\section{Red and blue shifts of an X--H stretch in an axial field}

A bond X--H that donates a hydrogen bond to an acceptor Y lies in the electric field of Y and is pressed by the Pauli repulsion between the electron shells. We derive the resulting changes of the bond length and of the stretching frequency, and from them the condition that decides whether the frequency falls (a red shift) or rises (a blue shift).

\subsection{Premises and conventions}

SI units are used. The axis points from X to H, and a dipole moment points from negative to positive charge. Every shift $\Delta$ is the value in the complex minus the value for the free bond.

\emph{Premise 1: one anharmonic coordinate.} The electrons follow the nuclei adiabatically. The stretch is a single coordinate $x=r-r_e$ with reduced mass $M$, where $r_e$ is the equilibrium length of the free bond. All other coordinates, including the X$\cdots$Y distance, are held fixed. The free bond has the Morse potential
\begin{equation}
V(x)=D_e\left(1-e^{-ax}\right)^2,\qquad k=2D_ea^2,\qquad \omega=\sqrt{k/M},
\label{eq:morse}
\end{equation}
with well depth $D_e$, range parameter $a>0$, force constant $k=V''(0)$ and harmonic angular frequency $\omega$.

\emph{Premise 2: a uniform axial field and linear response.} The acceptor produces a field along the axis that is uniform over the donor and independent of $x$. Its component in the direction from X to H is $F$, so that a negative charge on the axis beyond H gives $F>0$. In this field the axial dipole moment of the donor is $\mu(x)+\alpha(x)F$. Over the range of the vibration the permanent moment and the axial polarizability are taken to be
\begin{equation}
\mu(x)=\mu_0+\mu'x+\tfrac12\mu''x^2,\qquad
\alpha(x)=\alpha_0+\alpha'x+\tfrac12\alpha''x^2,
\label{eq:mualpha}
\end{equation}
where the primed quantities are constants, the derivatives at $x=0$.

\emph{Premise 3: exponential Pauli repulsion.} The repulsion decays exponentially with the H$\cdots$Y distance, with decay constant $b>0$. At fixed X$\cdots$Y distance a stretch by $x$ shortens H$\cdots$Y by $x$, so that
\begin{equation}
W(x)=W_0e^{bx},\qquad P\equiv W'(0)=bW_0\ge 0 .
\label{eq:pauli}
\end{equation}
Thus $P$ is the force with which the acceptor compresses the bond at its free length. The field and this repulsion make up the whole interaction in the model.

\subsection{The perturbed potential}

At fixed $x$, a change $dF'$ of the field changes the energy of the donor by minus its dipole moment times $dF'$. Raising the field from zero to $F$ therefore contributes
\begin{equation}
-\int_0^F\left[\mu(x)+\alpha(x)F'\right]dF'=-\mu(x)F-\tfrac12\alpha(x)F^2 .
\label{eq:work}
\end{equation}
The nuclei move in the potential $U=V+u$, with the perturbation
\begin{equation}
u(x)=-\mu(x)F-\tfrac12\alpha(x)F^2+W_0e^{bx}.
\label{eq:u}
\end{equation}
In \eqref{eq:u} the moment and the polarizability enter through the combination $\mu+\alpha F/2$. We accordingly define the effective derivatives
\begin{equation}
\bar\mu'=\mu'+\tfrac12\alpha'F,\qquad \bar\mu''=\mu''+\tfrac12\alpha''F .
\label{eq:eff}
\end{equation}
The factor $\tfrac12$ comes from the integration in \eqref{eq:work}: the induced moment grows with the field, and its mean during the process is half its final value. Expansion of \eqref{eq:u} about $x=0$ gives
\begin{equation}
u(x)=u(0)-fx-\tfrac12gx^2-\tfrac16wx^3-\cdots,
\label{eq:uexp}
\end{equation}
with
\begin{equation}
f=F\bar\mu'-P,\qquad g=F\bar\mu''-bP,\qquad w=-b^2P .
\label{eq:fg}
\end{equation}
The constant $u(0)$ moves all vibrational levels equally, so $\mu_0$ and $\alpha_0$ drop out of the length and the frequency. The coefficient $f$ is the net force that stretches the bond, and $g$ is the amount by which the perturbation lowers the curvature at fixed $x$.

\emph{Premise 4: weak perturbation.} At a fixed ratio $b/a$, the dimensionless coefficients
\begin{equation}
\epsilon=\frac{af}{k},\qquad \gamma=\frac{g}{k},\qquad \tau=\frac{w}{ak}
\label{eq:small}
\end{equation}
are all much smaller than one in magnitude. To count orders we write $U=V+\lambda u$, expand in $\lambda$, and set $\lambda=1$ at the end.

\subsection{The new minimum and its curvature}

Differentiating \eqref{eq:morse} and writing $\xi=ax$, we find
\begin{align}
\frac{a}{k}V'&=e^{-\xi}-e^{-2\xi}=\xi-\tfrac32\xi^2+\cdots,
\label{eq:V1}\\
\frac{1}{k}V''&=2e^{-2\xi}-e^{-\xi}=1-3\xi+\tfrac72\xi^2-\cdots .
\label{eq:V2}
\end{align}
The linear term of \eqref{eq:V2} states that $V'''(0)=-3ak$: near its minimum the Morse bond softens when stretched and stiffens when compressed.

By \eqref{eq:uexp} and \eqref{eq:V1}, the equilibrium condition $U'=0$ reads
\begin{equation}
e^{-\xi}-e^{-2\xi}=\lambda\left(\epsilon+\gamma\xi+\tfrac12\tau\xi^2+\cdots\right).
\label{eq:equil}
\end{equation}
At $\lambda=0$ it has the root $\xi=0$, where the slope of the left side is one. The implicit function theorem then guarantees a unique neighbouring root that depends smoothly on $\lambda$ for small $\lambda$. Insert $\xi=\lambda\xi_1+\lambda^2\xi_2+\cdots$ and compare powers. The first order gives $\xi_1=\epsilon$, and the second gives $\xi_2-\tfrac32\xi_1^2=\gamma\xi_1$. The displacement $\Delta r$ of the minimum is therefore given by
\begin{equation}
a\,\Delta r=\lambda\epsilon+\lambda^2\left(\tfrac32\epsilon^2+\gamma\epsilon\right)+O(\lambda^3).
\label{eq:dr2}
\end{equation}

The new force constant $K$ is the curvature of $U$ at this displaced point. From \eqref{eq:uexp} and \eqref{eq:V2},
\begin{equation}
\frac{K}{k}=1-3\xi+\tfrac72\xi^2-\lambda(\gamma+\tau\xi)+O(\lambda^3).
\label{eq:Kxi}
\end{equation}
On substituting \eqref{eq:dr2}, the terms in $\epsilon^2$ combine with the coefficient $-\tfrac92+\tfrac72=-1$, and
\begin{equation}
\frac{K}{k}=1-\lambda(3\epsilon+\gamma)-\lambda^2\left(\epsilon^2+3\gamma\epsilon+\tau\epsilon\right)+O(\lambda^3).
\label{eq:K}
\end{equation}
Under Premise 4 this is positive, so the stationary point is a local minimum. The mass is unchanged, and the harmonic frequency in the complex is $\omega+\Delta\omega=\omega\sqrt{K/k}$. With $\sqrt{1+s}=1+s/2-s^2/8+\cdots$ we obtain
\begin{equation}
\frac{\Delta\omega}{\omega}=-\frac{\lambda}{2}(3\epsilon+\gamma)
-\lambda^2\left[\frac{\epsilon^2+3\gamma\epsilon+\tau\epsilon}{2}+\frac{(3\epsilon+\gamma)^2}{8}\right]+O(\lambda^3).
\label{eq:dw2}
\end{equation}

Keeping the first order in \eqref{eq:dr2} and \eqref{eq:dw2}, and restoring the physical quantities through \eqref{eq:fg} and \eqref{eq:small}, gives the central result:
\begin{align}
\Delta r&=\frac{f}{k}=\frac{F\bar\mu'-P}{k},
\label{eq:dr}\\
\frac{\Delta\omega}{\omega}&=-\frac{3af+g}{2k}
=-\frac{F}{2k}\left(3a\bar\mu'+\bar\mu''\right)+\frac{(3a+b)P}{2k}.
\label{eq:dw}
\end{align}
These relations hold under Premises 1 to 4, and the $\lambda^2$ terms of \eqref{eq:dr2} and \eqref{eq:dw2} are their leading corrections. Without repulsion and to first order in the field they reduce to
\begin{equation}
\Delta r=\frac{\mu'F}{k},\qquad
\frac{\Delta\omega}{\omega}=-\frac{F}{2k}\left(3a\mu'+\mu''\right).
\label{eq:linear}
\end{equation}

Equation \eqref{eq:dw} contains two mechanisms. In the term $3af$, a force moves the minimum to a point where the anharmonic bond has a different curvature. In the term $g$, the perturbation supplies a curvature of its own. In the harmonic limit, $a\to0$ at fixed $k$, the first mechanism disappears: a constant force then changes the length of the bond and leaves its frequency as it was.

\subsection{The order in the field}

Equation \eqref{eq:dw} is of first order in the perturbation $u$, yet through $\bar\mu'$ it contains a term in $F^2$. The $\lambda^2$ term of \eqref{eq:dw2} also contributes at order $F^2$, so the two must be compared. Take $P=0$ and $\mu''=\alpha''=0$. Then $\gamma=\tau=0$, and \eqref{eq:dw2} becomes
\begin{equation}
\frac{\Delta\omega}{\omega}=-\tfrac32\epsilon-\tfrac{13}{8}\epsilon^2+O(\epsilon^3),\qquad
\epsilon=\frac{a}{k}\left(\mu'F+\tfrac12\alpha'F^2\right).
\end{equation}
Collecting powers of $F$, for $\alpha'\ne0$, gives
\begin{equation}
\frac{\Delta\omega}{\omega}=-\frac{3a\mu'}{2k}F-\frac{3a\alpha'}{4k}(1+\eta)F^2+O(F^3),\qquad
\eta=\frac{13\,a\mu'^2}{6k\alpha'} .
\label{eq:eta}
\end{equation}
The replacement of $\mu'$ by $\mu'+\alpha'F/2$ reproduces this expansion with $\eta$ omitted. In this case it therefore gives the quadratic dependence on the field correctly when $|\eta|\ll1$, a condition on the bond that does not involve $F$.

\subsection{Red or blue}

For $f\neq0$, eliminating $f/k$ between \eqref{eq:dr} and \eqref{eq:dw} links the frequency to the length:
\begin{equation}
\frac{\Delta\omega}{\omega}=-\frac{3a}{2}\,\Delta r\left(1+\frac{g}{3af}\right).
\label{eq:link}
\end{equation}
If $|g|<3a|f|$, the bracket is positive and the two shifts have opposite signs. The sign of the net force $f$ then decides the direction. For $F>0$, the bond lengthens and shifts to the red when
\begin{equation}
\mu'+\tfrac12\alpha'F-\frac{P}{F}>0,
\label{eq:sign}
\end{equation}
and it shortens and shifts to the blue when the inequality is reversed. The deciding quantity is the effective dipole derivative less the Pauli compression per unit field.

Under the stronger condition $|g|\ll3a|f|$, which for $P=0$ means $|\bar\mu''|\ll3a|\bar\mu'|$, equation \eqref{eq:link} becomes
\begin{equation}
\frac{\Delta\omega}{\omega}=-\frac{3a}{2}\,\Delta r .
\label{eq:line}
\end{equation}
The field, the dipole derivatives and the repulsion have all cancelled. Different acceptors acting on the same bond then give points on one straight line, whose slope is fixed by the Morse parameter, with red shifts on one side of the origin and blue shifts on the other. The condition on $g$ is needed. For repulsion alone, $g=bf$, and the coefficient $3a/2$ is replaced by $(3a+b)/2$. If $g/(3af)<-1$, the bracket in \eqref{eq:link} is negative and a lengthened bond shifts to the blue.

To obtain a criterion for any value of $g$, insert \eqref{eq:eff} into \eqref{eq:dw}:
\begin{equation}
\frac{\Delta\omega}{\omega}=-\frac{Q(F)}{2k},\qquad
Q(F)=AF+\tfrac12BF^2-(3a+b)P,
\label{eq:Q}
\end{equation}
where $A=3a\mu'+\mu''$ and $B=3a\alpha'+\alpha''$. The first-order shift is red for $Q>0$ and blue for $Q<0$. Let $B>0$, and vary $F$ at fixed $P$. The parabola $Q(F)$ opens upward and $Q(0)\le0$, so its smaller root is not positive and its larger root,
\begin{equation}
F_c=\frac{-A+\sqrt{A^2+2B(3a+b)P}}{B},
\label{eq:Fc}
\end{equation}
is not negative. The shift is blue for $0<F<F_c$ and red for $F>F_c$, as far as these fields satisfy Premise 4. Two cases follow.

For $A>0$ and $P=0$ we have $F_c=0$, and every positive field gives a red shift. A blue shift of such a bond in a positive field requires repulsion, which opens the interval $0<F<F_c$.

For $A<0$ a weak positive field gives a blue shift even without repulsion. The shift is greatest where $dQ/dF=0$, at $F=-A/B$, and there
\begin{equation}
\left(\frac{\Delta\omega}{\omega}\right)_{\max}=\frac{1}{2k}\left[\frac{A^2}{2B}+(3a+b)P\right].
\label{eq:max}
\end{equation}
Beyond $F_c$, which equals $2|A|/B$ for $P=0$, the polarization term prevails and the same bond shifts to the red.

\subsection{The fundamental transition}

So far $\Delta\omega$ refers to the curvature at the minimum. We now relate it to the transition between the quantum levels $v=0$ and $v=1$. Define
\begin{equation}
N=\frac{4D_e}{\hbar\omega}=\frac{2k}{\hbar\omega a^2},\qquad y=Ne^{-ax}.
\label{eq:N}
\end{equation}
The bound levels of the Morse oscillator are $E_v=\hbar\omega[(v+\tfrac12)-(v+\tfrac12)^2/N]$, so the free fundamental is $\omega_{01}=\omega(1-2/N)$. For $N>3$ the two lowest states are bound, with the eigenfunctions
\begin{equation}
\psi_0\propto y^{(N-1)/2}e^{-y/2},\qquad
\psi_1\propto y^{(N-3)/2}(N-2-y)\,e^{-y/2}.
\label{eq:psi}
\end{equation}
In first-order perturbation theory each level moves by the expectation value of $u$. All the averages required follow from
\begin{equation}
G_v(t)=\langle v|e^{tax}|v\rangle=N^t\langle v|y^{-t}|v\rangle ,
\end{equation}
because $x$ and $x^2$ are obtained by differentiating at $t=0$, and $e^{bx}$ by setting $t=b/a$.

Since $|dx|=dy/(ay)$, the averages are Euler integrals, convergent for $t<N-3$. For $v=0$ the integral is $\Gamma(N-1-t)$. For $v=1$, with $n=N-3-t$, it is
\begin{equation}
\int_0^\infty y^{n-1}(N-2-y)^2e^{-y}\,dy=\Gamma(n)\left[(N-2-n)^2+n\right],
\end{equation}
and the bracket equals $N-2+t+t^2$. Dividing each integral by its value at $t=0$ normalizes the states. With $\Gamma(n+2)=n(n+1)\Gamma(n)$ the results are
\begin{equation}
G_0(t)=N^t\,\frac{\Gamma(N-1-t)}{\Gamma(N-1)},\qquad
\frac{G_1(t)}{G_0(t)}=\frac{(N-3)(N-2+t+t^2)}{(N-2-t)(N-3-t)} .
\label{eq:G}
\end{equation}
Let $S(t)=G_1(t)-G_0(t)$, with primes on $S$ denoting derivatives with respect to $t$. For $b/a<N-3$, the first-order shift of the fundamental caused by \eqref{eq:u} is
\begin{equation}
\hbar\,\Delta\omega_{01}=-\frac{F\bar\mu'}{a}S'(0)-\frac{F\bar\mu''}{2a^2}S''(0)+W_0\,S(b/a).
\label{eq:dw01}
\end{equation}

For a deep well, $N\gg1$, Stirling's formula gives $G_0=1+O(1/N)$, and the ratio in \eqref{eq:G} is $1+(3t+t^2)/N+O(N^{-2})$. Hence $S(t)=(3t+t^2)/N+O(N^{-2})$. The expansion is uniform for bounded complex $t$ and may be differentiated, so that $S'(0)\to3/N$ and $S''(0)\to2/N$. To leading order in $1/N$,
\begin{equation}
\hbar\,\Delta\omega_{01}=-\frac{3aF\bar\mu'+F\bar\mu''-(3a+b)P}{Na^2}
=-\hbar\omega\,\frac{3af+g}{2k},
\end{equation}
where the last step uses \eqref{eq:N}. This is \eqref{eq:dw}. The shift of the harmonic frequency is thus the leading term of the shift of the fundamental, and each of its three contributions receives a correction of relative order $1/N$.

\subsection{Illustration: the donor O--H bond of a model water dimer}

Consider a model of the water dimer, a hydrogen-bonded pair of molecules in water vapour. The O--H bond that points at the acceptor is the single coordinate of Premise 1, uncoupled from the other bond of the donor. The atomic masses are 1.008 amu and 15.999 amu, giving $M=0.948$ amu. All other parameters are assumed, and the results are those of the model. Frequencies are quoted as wavenumbers, $\tilde\nu=\omega/(2\pi c)$.

For the bond we assume $k=800$ N/m and $a=2.2$ \AA$^{-1}$. These give $D_e=5.16$ eV, $N=44.0$, a harmonic wavenumber of 3784 cm$^{-1}$ and a fundamental at 3612 cm$^{-1}$. For the electrical response we assume $\mu'=1$ D/\AA\ and $\mu''=-1$ D/\AA$^2$, where D is the debye, together with $\alpha'/(4\pi\varepsilon_0)=3$ \AA$^2$ and $\alpha''/(4\pi\varepsilon_0)=2$ \AA. For the repulsion we assume $W_0=20$ meV and $b=3$ \AA$^{-1}$.

The acceptor is represented by an assumed point dipole $p=2$ D, lying along the axis with its negative end toward H, at an assumed distance $d=2.4$ \AA\ from the midpoint of the bond. Its field at that midpoint is taken as the uniform field of Premise 2:
\begin{equation}
F=\frac{2p}{4\pi\varepsilon_0d^3}=8.67\ \text{V/nm}.
\end{equation}
Polarization raises the effective dipole derivative \eqref{eq:eff} to $\bar\mu'=1.43$ D/\AA. The field pulls on the bond with the force $F\bar\mu'=0.259$ eV/\AA, against a Pauli force $P=0.060$ eV/\AA. The coefficients \eqref{eq:small} are $\epsilon=0.0088$, $\gamma=-0.0062$ and $\tau=-0.0049$, so Premise 4 is met. Equations \eqref{eq:dr} and \eqref{eq:dw} give the following contributions.

\begin{center}
\begin{tabular}{lrr}
\hline
Source & $\Delta r$ (\AA) & $\Delta\tilde\nu$ (cm$^{-1}$)\\
\hline
Dipole derivative $\mu'$ & $0.00362$ & $-45.2$\\
Polarizability derivative $\alpha'$ & $0.00157$ & $-19.6$\\
Second derivatives $\mu''$, $\alpha''$ & $0$ & $4.9$\\
Pauli repulsion & $-0.00120$ & $21.8$\\
\hline
Sum & $0.00399$ & $-38.1$\\
\hline
\end{tabular}
\end{center}

The bond lengthens and shifts to the red. The term in $\mu'$ is the largest, and the repulsion cancels 36\% of the shift produced by the field. For the first two rows taken alone, the correction to the $F^2$ coefficient in \eqref{eq:eta} is $\eta=0.020$. Locating the minimum of $U$ numerically, without expansion, gives $\Delta r=0.00401$ \AA\ and $\Delta\tilde\nu=-38.0$ cm$^{-1}$; both first-order values lie within one percent of these. Equation \eqref{eq:dw01} gives $-36.0$ cm$^{-1}$ for the shift of the fundamental, which differs from the harmonic shift by less than a tenth.

The ratio in \eqref{eq:link} is $g/(3af)=-0.235$. Its magnitude is below one, so the sign rule \eqref{eq:sign} applies. The line \eqref{eq:line}, which omits this ratio, gives $-49.8$ cm$^{-1}$ and overstates the red shift. At the same repulsion the threshold \eqref{eq:Fc} is $F_c=3.94$ V/nm, below the field of the acceptor. Reversing the sign of $\mu'$, with every other parameter kept, makes $A$ negative and raises the threshold to 24.1 V/nm, above that field. The same acceptor then shortens the bond, with $\Delta r=-0.00325$ \AA, and shifts it to the blue by 52.3 cm$^{-1}$.

Compared with the original bond, the bond with reversed $\mu'$ stays blue-shifted over a much wider range of fields, as the figure shows by plotting the shift \eqref{eq:Q} against $F$ for $\mu'=\pm1$ D/\AA, with and without repulsion and with the other parameters fixed. Without repulsion the original bond shifts to the red in every positive field, whereas the reversed bond passes through a greatest blue shift at 10.5 V/nm before polarization turns it to the red. The repulsion raises both parabolas by 21.8 cm$^{-1}$, so that they cross zero at the thresholds $F_c=3.94$ and 24.1 V/nm, on either side of the field of the acceptor.

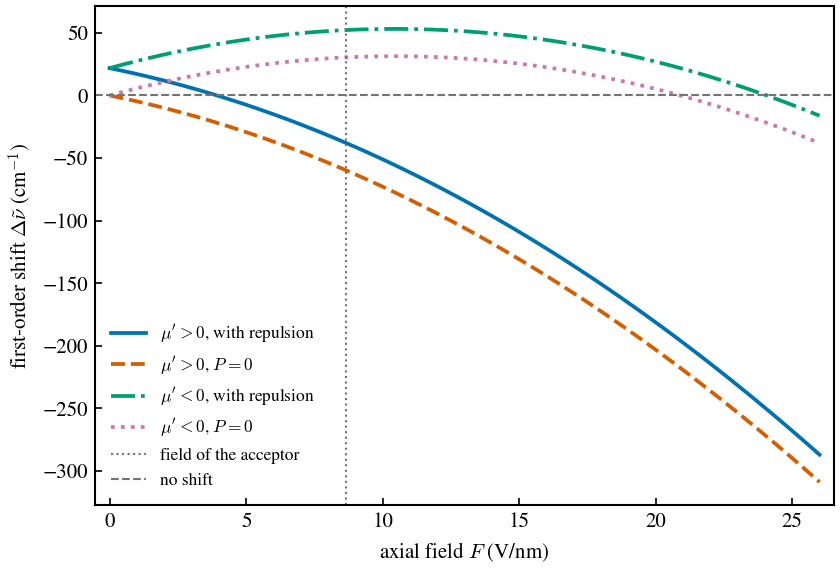

